# Conversion gain with a bootstrapped gate capacitance

$$G=\frac{qA}{D},\qquad D=C_0+C_{gd}+(1-A)\,C_{gs}$$

Here $q>0$ is the elementary charge, and $G$ is the fall of the output voltage per electron arriving on the floating diffusion. The diffusion drives the gate of a source follower, and the output is taken at the source. $C_0$ joins the node to fixed potentials, $C_{gd}$ to the drain, $C_{gs}$ to the source. The drain and body potentials are fixed, and the capacitances and $A$ are constant over the voltage steps considered.

## The question

A model pixel has these assumed parameters: $C_0=$ 0.3 fF, $C_{gd}=$ 0.08 fF, $C_{gs}=$ 0.8 fF, $A=$ 0.85, and an rms output noise $v_n=$ 80 µV. Each change below is made alone, with every other parameter, $v_n$ included, held. What are the sign and size of the change in $G$?

- **(a)** A weaker body effect raises $A$ to 0.9.
- **(b)** Wiring adds 0.1 fF between the node and ground.
- **(c)** The same 0.1 fF is added between gate and source instead.
- **(d)** The drain is driven so that it repeats every voltage step of the source.
- **(e)** The source is clamped at its reset-level voltage while the electron arrives, then released and allowed to settle before the signal is sampled.

## Comments on the formula

**Beside $1-A$: where does the factor come from?** Let $u$ and $w$ be the changes of node and source voltage between the reset sample and the signal sample. The node is isolated except for the arriving charge $-q$, so

$$-q=(C_0+C_{gd})\,u+C_{gs}(u-w).$$

With $w=Au$, the voltage across $C_{gs}$ changes by $(1-A)u$. This capacitor therefore takes up the charge $(1-A)C_{gs}u$. Hence $u=-q/D$ and $w=-qA/D=-G$.

**Beside $A$: why does $C_{gs}$ not alter it?** Both samples are taken after settling, when no current flows through the capacitors. Take an ideal current source as load, a transconductance $g_m$, a body transconductance $g_b$, and no drain conductance. The change of the transistor current must vanish:

$$g_m(u-w)-g_b w=0\quad\Rightarrow\quad A=\frac{g_m}{g_m+g_b}.$$

No capacitance appears, so changes (b) and (c) leave $A$ alone. Neither does the drain voltage, so (d) leaves it alone too.

**Beside $D$: which capacitance is "0.5 fF"?** In this pixel it is $D$, the charge on the node per volt of node swing with the follower running:

$$D=C_0+C_{gd}+(1-A)C_{gs}.$$

Its value is 0.500 fF. The plain sum $C_T=C_0+C_{gd}+C_{gs}$ is 1.18 fF. The starting gain is $G=$ 272 µV per electron, and the noise referred to the node is $v_n/G=$ 0.294 electrons rms.

## Comments on the changes

**(a) Higher follower gain: $A$ acts twice.**

*Reasoning.* A larger $A$ passes more of the node step to the output. It also shrinks the share of $C_{gs}$ that the electron must charge. Both effects raise $G$. The numerator grows by the fraction $x=\Delta A/A$, which is 5.88 %. The denominator shrinks by the fraction $y=\Delta A\,C_{gs}/D$, which is 8 %. Their sum predicts a rise of 13.9 %.

*Calculation.* The full change is

$$\frac{1+x}{1-y}-1=\frac{x+y}{1-y},$$

which exceeds $x+y$ because $0<y<1$. The rise is 15.1 %, to 313 µV per electron.

**A further gap at (a): does bootstrapping make $G$ diverge?** The derivative at fixed capacitances,

$$\frac{\partial G}{\partial A}=\frac{q\,C_T}{D^2},$$

is positive. As $A\to1$, the gain tends to $q/(C_0+C_{gd})$, a finite ceiling of 422 µV per electron. Bootstrapping removes the load of $C_{gs}$; the load of $C_0+C_{gd}$ remains.

How does the gain approach this ceiling as $A$ grows? The plot shows $G$ against $A$ with $C_0=$ 0.3 fF, $C_{gd}=$ 0.08 fF and $C_{gs}=$ 0.8 fF held fixed, beside the straight line $qA/C_T$ for a node that always carries the full $C_T$. The curve bends upward away from the line, yet it reaches the ceiling at $A=1$ without diverging.

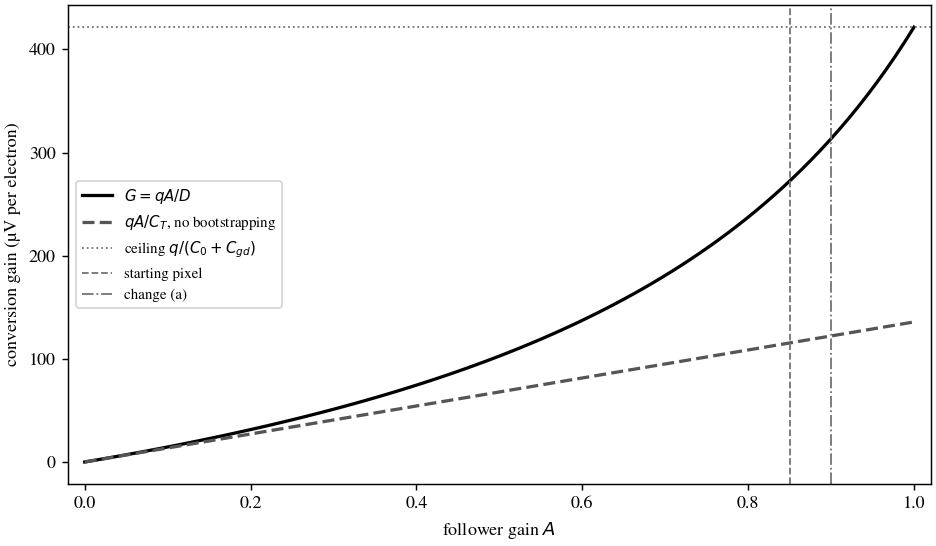

**(b) Capacitance to ground: the full price.**

*Reasoning.* The far plate stands still, so the whole addition $\delta$ enters $D$, and $G$ falls. The added fraction is $z=\delta/D$, or 20 %. Since $1-1/(1+z)=z/(1+z)$, the fall must be smaller than $z$.

*Calculation.* The denominator becomes 0.600 fF. The gain falls by 16.7 %, to 227 µV per electron.

**(c) Capacitance to the source: the discounted price.**

*Reasoning.* The far plate now follows the node with gain $A$. The sign is the same as in (b), but $D$ grows by $(1-A)\delta$ instead of $\delta$. The added fraction is $(1-A)z$, or 3 %, and the fall is again slightly reduced by the denominator $1+(1-A)z$.

*Calculation.* The denominator becomes 0.515 fF. The gain falls by 2.91 %, to 264 µV per electron. The location of the second plate makes the difference between (b) and (c), since the added capacitance is equal.

**(d) A drain that follows: a second bootstrap.**

*Reasoning.* The voltage across $C_{gd}$ used to change by $u$; now it changes by $(1-A)u$. The denominator loses $A\,C_{gd}$, which is the fraction 13.6 % of $D$. The gain rises, and by more than this fraction, because $1/(1-y)-1=y/(1-y)>y$ for $0<y<1$.

*Calculation.* The charge balance now gives

$$G_d=\frac{qA}{C_0+(1-A)(C_{gd}+C_{gs})}.$$

The rise is 15.7 %, to 315 µV per electron.

**(e) A source clamped during transfer: does the missing bootstrap cost gain?**

*Reasoning.* While the source stands still, the electron meets the full $C_T$, which suggests a smaller signal. But the node keeps its charge after the clamp opens, and the charge balance compares two settled states. It contains no record of the path between them. The predicted change is zero.

*Calculation.* With the source clamped, the node moves by $u_1=-q/C_T$, or −136 µV. On release the source settles to $w=Au_2$. Conservation of the node charge requires

$$C_T(u_2-u_1)-C_{gs}Au_2=0\quad\Rightarrow\quad u_2=\frac{C_T u_1}{C_T-A\,C_{gs}}=-\frac{q}{D}.$$

The falling source pulls the gate down through $C_{gs}$ until the node has moved by −320 µV in total. The output step is $Au_2=-G$, as before.

## The answers side by side

| Change | $G$ (µV per electron) | Change of $G$ (%) | $v_n/G$ (electrons rms) |
|---|---:|---:|---:|
| none | 272 | 0 | 0.294 |
| (a) higher $A$ | 313 | 15.1 | 0.255 |
| (b) node to ground | 227 | −16.7 | 0.352 |
| (c) gate to source | 264 | −2.91 | 0.303 |
| (d) drain follows | 315 | 15.7 | 0.254 |
| (e) clamp, then release | 272 | 0 | 0.294 |

**Beside the last column.** With $v_n$ held, the noise in electrons varies as $1/G$: it falls in (a) and (d), rises in (b) and (c), and stays put in (e). In every row the model pixel remains below one electron rms.